# Effective permittivity of a fine superlattice and its leading period correction

**Premises and conventions.** I take an infinite periodic stack of two homogeneous, isotropic, nonmagnetic, lossless materials with abrupt interfaces. Their relative permittivities $\varepsilon_1=n_1^2$ and $\varepsilon_2=n_2^2$ are real and positive at the frequency of the light. The layer thicknesses are $d_1=fP$ and $d_2=gP$, where $P$ is the period, $0<f<1$ and $g=1-f$. A plane wave travels along the stack normal $z$, with time factor $e^{-i\omega t}$, vacuum wavelength $\lambda$ and vacuum wavenumber $k_0=2\pi/\lambda$. I abbreviate

$$\xi=k_0P,\qquad \bar\varepsilon=f\varepsilon_1+g\varepsilon_2,\qquad \Delta=\varepsilon_1-\varepsilon_2 .$$

I define the effective permittivity through the Bloch wavenumber $K$ of the lowest band. With the phase per period $\kappa=KP$,

$$\varepsilon_{\rm eff}=n_{\rm eff}^2=\left(\frac{K}{k_0}\right)^2=\frac{\kappa^2}{\xi^2}.$$

## Problem 1. The phase per period

*Find the relation between $\kappa$ and $\xi$, and a range of wavelengths in which $\kappa$ is real.*

**Solution.** Rotational symmetry about $z$ lets me put the electric field $E$ along $x$. With $h=Z_0H_y$, where $Z_0$ is the vacuum impedance, Maxwell's equations become

$$\frac{dE}{dz}=ik_0h,\qquad \frac{dh}{dz}=ik_0\,\varepsilon(z)E. \tag{1}$$

Both $E$ and $h$ are continuous at the interfaces. Integrating (1) across a homogeneous layer of index $n_j$ and phase thickness $\varphi=k_0n_jd_j$, I find that the column $(E,h)$ is multiplied by

$$M_j(\varphi)=\begin{pmatrix}\cos\varphi & \dfrac{i}{n_j}\sin\varphi\\ in_j\sin\varphi & \cos\varphi\end{pmatrix},\qquad \det M_j=1. \tag{2}$$

The two phase thicknesses are $a=\xi n_1f$ and $b=\xi n_2g$, and one period has the matrix $M_2(b)M_1(a)$. By Bloch's theorem a mode is an eigenvector of this matrix with eigenvalue $e^{i\kappa}$. The determinant is 1, so the other eigenvalue is $e^{-i\kappa}$ and half the trace is $\cos\kappa$:

$$\cos\kappa=F(\xi)=\cos a\cos b-\frac12\left(\frac{n_1}{n_2}+\frac{n_2}{n_1}\right)\sin a\sin b. \tag{3}$$

To bound $F$, I introduce

$$p=\varepsilon_1f^2,\qquad q=\varepsilon_2g^2,\qquad r=(\varepsilon_1+\varepsilon_2)fg .$$

Then $a^2=p\xi^2$ and $b^2=q\xi^2$, and $f+g=1$ gives $p+q+r=\bar\varepsilon$. Equation (3) takes the form

$$F=\cos a\cos b-\frac{r\xi^2}{2}\,\frac{\sin a}{a}\,\frac{\sin b}{b}. \tag{4}$$

I have $1-\cos a\cos b=(1-\cos a)+\cos a\,(1-\cos b)\le(a^2+b^2)/2$, and neither sine quotient exceeds 1 in magnitude. Hence $1-F\le\bar\varepsilon\xi^2/2$, so $F>-1$ when $\xi\sqrt{\bar\varepsilon}<2$. Under the same condition $a$ and $b$ lie between 0 and 2, their sines are positive, and $F<1$. A sufficient condition for a real phase is therefore

$$\lambda>\pi\sqrt{\bar\varepsilon}\,P. \tag{5}$$

In this range $\kappa=\arccos F$ lies between 0 and $\pi$ and goes continuously to zero with $\xi$, which identifies it as the lowest band.

## Problem 2. The half trace at small period

*Expand $F$ through $\xi^6$ at fixed $f$, $\varepsilon_1$ and $\varepsilon_2$. Separate the part that a uniform medium of permittivity $\bar\varepsilon$ would give.*

**Solution.** Equation (4) is even in $\xi$, so I write

$$F=1-A_1\frac{\xi^2}{2!}+A_2\frac{\xi^4}{4!}-A_3\frac{\xi^6}{6!}+O(\xi^8).$$

Multiplying the series of the cosines and of the sine quotients gives

$$\begin{aligned}
A_1&=p+q+r,\\
A_2&=p^2+q^2+6pq+2r(p+q),\\
A_3&=p^3+q^3+15pq(p+q)+r(3p^2+3q^2+10pq).
\end{aligned}$$

A uniform medium would have $F=\cos(\xi\sqrt{\bar\varepsilon})$, with coefficients $\bar\varepsilon$, $\bar\varepsilon^2$ and $\bar\varepsilon^3$. To compare with these I set $s=p+q$, so that $\bar\varepsilon=s+r$ and

$$A_2=s^2+2rs+4pq,\qquad A_3=s^3+3s^2r+4pq\,(3s+r).$$

Subtracting $(s+r)^2$ from the first and $(s+r)^3$ from the second leaves the same factor in both,

$$D=r^2-4pq=f^2g^2\left[(\varepsilon_1+\varepsilon_2)^2-4\varepsilon_1\varepsilon_2\right]=f^2g^2\Delta^2 .$$

The coefficients are thus

$$A_1=\bar\varepsilon,\qquad A_2=\bar\varepsilon^2-D,\qquad A_3=\bar\varepsilon^3-(3s+r)D. \tag{6}$$

The layering first distinguishes $F$ from that of the uniform medium at order $\xi^4$.

## Problem 3. The effective permittivity

*Invert $\cos\kappa=F$ to obtain the leading period correction. Find the following term as well, and compare the two.*

**Solution.** The function $\cos\kappa$ is analytic in $\kappa^2$, with slope $-1/2$ at the origin, and $F$ is analytic in $\xi^2$. By the inverse function theorem, $\kappa^2$ is a convergent power series in $\xi^2$ near zero. I may therefore write

$$\varepsilon_{\rm eff}=c_0+c_2\xi^2+c_4\xi^4+O(\xi^6),$$

with no odd powers of the period. Inserting $\kappa^2=\xi^2\varepsilon_{\rm eff}$ into the cosine series gives

$$\cos\kappa=1-\frac{c_0}{2}\xi^2+\left(\frac{c_0^2}{4!}-\frac{c_2}{2}\right)\xi^4-\left(\frac{c_0^3}{6!}-\frac{c_0c_2}{12}+\frac{c_4}{2}\right)\xi^6+O(\xi^8).$$

I match this to (6) order by order. Order $\xi^2$ gives $c_0=\bar\varepsilon$. At order $\xi^4$ the terms in $\bar\varepsilon^2$ cancel and leave $c_2=D/12$. At order $\xi^6$ the terms in $\bar\varepsilon^3$ cancel, and with $s=\bar\varepsilon-r$ I get

$$c_4=\frac{\bar\varepsilon c_2}{6}-\frac{2(3s+r)D}{6!}=c_2\,\frac{5\bar\varepsilon-3s-r}{30}=c_2\,\frac{\bar\varepsilon+r}{15}.$$

Restoring $\xi=2\pi P/\lambda$ turns the factor $1/12$ into $\pi^2/3$:

$$\boxed{\;\varepsilon_{\rm eff}=f\varepsilon_1+(1-f)\varepsilon_2+\frac{\pi^2}{3}\left(\frac{P}{\lambda}\right)^2f^2(1-f)^2(\varepsilon_1-\varepsilon_2)^2+O\!\left(\frac{P^4}{\lambda^4}\right)\;} \tag{7}$$

This holds for normal propagation in the lowest band of the infinite lossless stack, as an expansion in $P/\lambda$ with $\lambda$ the vacuum wavelength. The correction is unchanged when I exchange the labels of the two materials. It vanishes for $\Delta=0$ and as $f$ tends to 0 or 1, and at fixed $P/\lambda$ and $\Delta$ it is largest at $f=1/2$.

For $\Delta\ne0$ the ratio of the following term to the leading correction is

$$\frac{c_4\xi^4}{c_2\xi^2}=\frac{\bar\varepsilon+r}{15}\,\xi^2<\frac{2}{15}\,\bar\varepsilon\,\xi^2, \tag{8}$$

where I used $r<\bar\varepsilon$. This ratio is thus bounded through $\xi\sqrt{\bar\varepsilon}$, the phase per period in the averaged medium.

Taking the square root of (7) gives the shift of the index,

$$\delta n=n_{\rm eff}-\sqrt{\bar\varepsilon}=\frac{c_2\xi^2}{2\sqrt{\bar\varepsilon}}+O(\xi^4). \tag{9}$$

## Problem 4. The sign and the factor 1/12

*Derive $c_2$ again for an arbitrary real, positive, piecewise continuous periodic profile, and show that it is a variance.*

**Solution.** With $t=z/P$, eliminating $h$ from (1) gives $d^2E/dt^2+\xi^2\varepsilon(t)E=0$. I expand the profile and the Bloch wave as

$$\varepsilon(t)=\sum_m\hat\varepsilon_m e^{2\pi imt},\qquad E=\sum_m u_m e^{i(\kappa+2\pi m)t},$$

where $\hat\varepsilon_0=\bar\varepsilon$ is the mean of the profile. The wave equation becomes

$$(\kappa+2\pi m)^2u_m=\xi^2\sum_l\hat\varepsilon_{m-l}\,u_l .$$

In the lowest band $\kappa=O(\xi)$, and I normalise to $u_0=1$. For $m\ne0$ the factor on the left tends to $(2\pi m)^2$, so

$$u_m=\frac{\xi^2\hat\varepsilon_m}{(2\pi m)^2}+O(\xi^3).$$

The equation for $m=0$ reads $\varepsilon_{\rm eff}=\bar\varepsilon+\sum_{m\ne0}\hat\varepsilon_{-m}u_m$. A real profile has $\hat\varepsilon_{-m}=\hat\varepsilon_m^*$, and therefore

$$c_2=\sum_{m\ne0}\frac{|\hat\varepsilon_m|^2}{(2\pi m)^2}. \tag{10}$$

Next I define the periodic function $W(t)=\int_0^t[\varepsilon(t')-\bar\varepsilon]\,dt'$. Its Fourier coefficients for $m\ne0$ are $\hat\varepsilon_m/(2\pi im)$. By Parseval's theorem, (10) is the variance of $W$ over one period:

$$c_2=\langle W^2\rangle-\langle W\rangle^2 .$$

The leading correction is consequently positive for every nonuniform profile of this class.

For two layers, $W$ has the slope $g\Delta$ over a length $f$ and the slope $-f\Delta$ over a length $g$. It is a triangular wave whose values are spread uniformly over an interval of width $fg|\Delta|$. The variance of a uniform distribution is its squared width divided by 12, so $c_2=f^2g^2\Delta^2/12$, in agreement with Problem 3.

## Problem 5. The admittance of the Bloch wave

*Cut the stack at the midplanes of material 1. Find the matrix of $N$ such cells, and decide whether it equals that of a nonmagnetic film of permittivity $\varepsilon_{\rm eff}$.*

**Solution.** The symmetric cell has the matrix $S=M_1(a/2)\,M_2(b)\,M_1(a/2)$. Multiplying out, I find $S_{11}=S_{22}=F=\cos\kappa$ and $S_{12}=iB$, with

$$B=\frac{\sin a\cos b}{n_1}+\sin b\left[\frac{\cos^2(a/2)}{n_2}-\frac{n_2\sin^2(a/2)}{n_1^2}\right].$$

In the range (5) I define $Y=\sin\kappa/B$. The condition $\det S=1$ then fixes $S_{21}=iY\sin\kappa$. The eigenvector for $e^{i\kappa}$ is $(1,Y)$, so $Y$ is the normalised admittance $h/E$ of the forward Bloch wave at the cut. The addition theorems for sine and cosine give

$$S^N=\begin{pmatrix}\cos N\kappa & \dfrac{i}{Y}\sin N\kappa\\ iY\sin N\kappa & \cos N\kappa\end{pmatrix}. \tag{11}$$

This has the form (2), with the phase thickness $N\kappa=k_0n_{\rm eff}NP$ and with $Y$ in place of the index. A nonmagnetic film of permittivity $\varepsilon_{\rm eff}$ has the same phase thickness and the admittance $n_{\rm eff}$, so I compare $Y$ with $n_{\rm eff}$.

Expanding $B$ gives $B=\xi\,[1-\beta\xi^2+O(\xi^4)]$, where

$$\beta=\frac{\varepsilon_1f^3}{6}+\varepsilon_2\left(\frac{fg^2}{2}+\frac{g^3}{6}\right)+\frac{(\varepsilon_1+\varepsilon_2)f^2g}{4}=\frac{\bar\varepsilon}{6}-\frac{\Delta fg(1+g)}{12}.$$

I also have $\sin\kappa=\xi n_{\rm eff}\,[1-\bar\varepsilon\xi^2/6+O(\xi^4)]$. The quotient gives the admittance $Y_1$ at a midplane of material 1, and exchanging the labels gives $Y_2$ at a midplane of material 2:

$$\begin{aligned}
\frac{Y_1}{n_{\rm eff}}&=1-\frac{\Delta fg(1+g)}{12}\,\xi^2+O(\xi^4),\\
\frac{Y_2}{n_{\rm eff}}&=1+\frac{\Delta fg(1+f)}{12}\,\xi^2+O(\xi^4).
\end{aligned} \tag{12}$$

For $\Delta\ne0$ the admittance departs from $n_{\rm eff}$ at the same order in the period as the correction in (7), and the departure depends on the cut. To describe a finite stack of symmetric cells through order $\xi^2$, I therefore need (7) for the phase and (12) for the admittance.

## Problem 6. An oxide–nitride memory stack in the mid infrared

*Model a SiO₂/Si₃N₄ memory stack with these assumed parameters: an oxide with $\varepsilon_1$ = 2.0 and $d_1$ = 25 nm, a nitride with $\varepsilon_2$ = 4.0 and $d_2$ = 30 nm, and $N$ = 128 symmetric cells. Assume both permittivities real and constant from 3 to 5 µm, so that all results are those of this model.*

*(a) Evaluate the period correction across this range and compare it with the unexpanded relation (3).*

*(b) At 4 µm, find the index shift, the extra Bloch phase across the stack and the admittance shifts.*

*(c) At that wavelength, find the error in oxide thickness made by reading $\varepsilon_{\rm eff}$ as a plain average, with $P$, $\varepsilon_1$ and $\varepsilon_2$ known.*

*(d) At the same wavelength and the same $f$, find the period at which the index shift reaches 0.001.*

**Solution.** (a) The period is $P$ = 55 nm and the oxide fraction is $f$ = 0.4545. These give $\bar\varepsilon$ = 3.0909, $c_2$ = 0.0205 and $c_4$ = 0.00625. Condition (5) requires $\lambda$ to exceed 304 nm, which holds over the whole range.

In the table, $\varepsilon_{\rm eff}$ is $(\arccos F/\xi)^2$ with $F$ from (3), and the columns in $c_2$ and $c_4$ are the terms of the series.

| $\lambda$ (µm) | $\xi$ | $\varepsilon_{\rm eff}-\bar\varepsilon$ | $c_2\xi^2$ | $\varepsilon_{\rm eff}-\bar\varepsilon-c_2\xi^2$ | $c_4\xi^4$ |
|---|---|---|---|---|---|
| 3 | 0.115 | 2.730 × 10⁻⁴ | 2.719 × 10⁻⁴ | 1.11 × 10⁻⁶ | 1.10 × 10⁻⁶ |
| 4 | 0.0864 | 1.533 × 10⁻⁴ | 1.529 × 10⁻⁴ | 3.49 × 10⁻⁷ | 3.48 × 10⁻⁷ |
| 5 | 0.0691 | 9.802 × 10⁻⁵ | 9.788 × 10⁻⁵ | 1.43 × 10⁻⁷ | 1.43 × 10⁻⁷ |

At all three wavelengths the leading correction reproduces the shift to within 1 percent, and $c_4\xi^4$ reproduces the remainder to within 1 percent. The ratio (8) is largest at the shortest wavelength, where it equals 0.00405.

(b) The averaged medium has the index $\sqrt{\bar\varepsilon}$ = 1.7581, and (9) gives $\delta n$ = 4.35 × 10⁻⁵. By (11), the Bloch phase across the thickness $NP$ = 7.04 µm exceeds that of the averaged medium by $k_0NP\,\delta n$ = 4.81 × 10⁻⁴ rad.

From (12), $Y/n_{\rm eff}-1$ is 4.77 × 10⁻⁴ at an oxide midplane and −4.49 × 10⁻⁴ at a nitride midplane. The relative index shift $\delta n/\sqrt{\bar\varepsilon}$ is 2.47 × 10⁻⁵, so both admittance shifts are more than ten times as large in magnitude.

(c) The plain average assigns the apparent fraction $f_{\rm app}=(\varepsilon_{\rm eff}-\varepsilon_2)/\Delta$. Since $\bar\varepsilon=\varepsilon_2+f\Delta$, the leading error in the oxide thickness is

$$\delta d_1=P\,(f_{\rm app}-f)=\frac{\pi^2}{3}\,\frac{P^3}{\lambda^2}\,f^2g^2\Delta .$$

Its value is −0.00421 nm per layer. The sign is negative because the period correction raises $\varepsilon_{\rm eff}$, which the plain average attributes to a larger share of the layer with the higher permittivity, the model's nitride.

(d) I solve the leading term of (9) for the period:

$$P=\frac{\lambda\sqrt{6\sqrt{\bar\varepsilon}\;\delta n}}{\pi fg\,|\Delta|}.$$

For $\delta n$ = 0.001 this gives 264 nm, while a numerical solution of (3) for the same shift gives 257 nm. The latter is 4.7 times the period of the model stack, whose own index shift at 4 µm is below one tenth of this threshold.

To extend the comparison of (9) with (3) to other periods, I plot $\delta n$ against $P$ within the range (5), holding $\lambda$ = 4 µm, $f$ = 0.4545 and both permittivities fixed. The leading term, quadratic in $P$, stays close to the unexpanded result up to the threshold and falls increasingly below it at larger periods. Keeping $c_4\xi^4$ in $\varepsilon_{\rm eff}$ before taking the square root removes much of this difference.

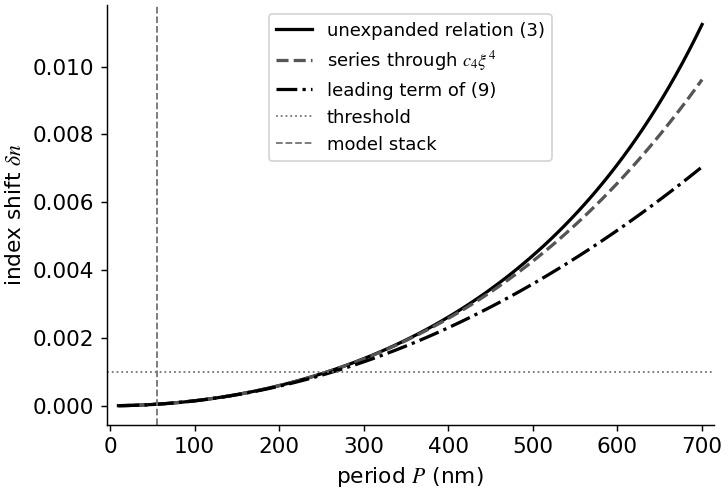

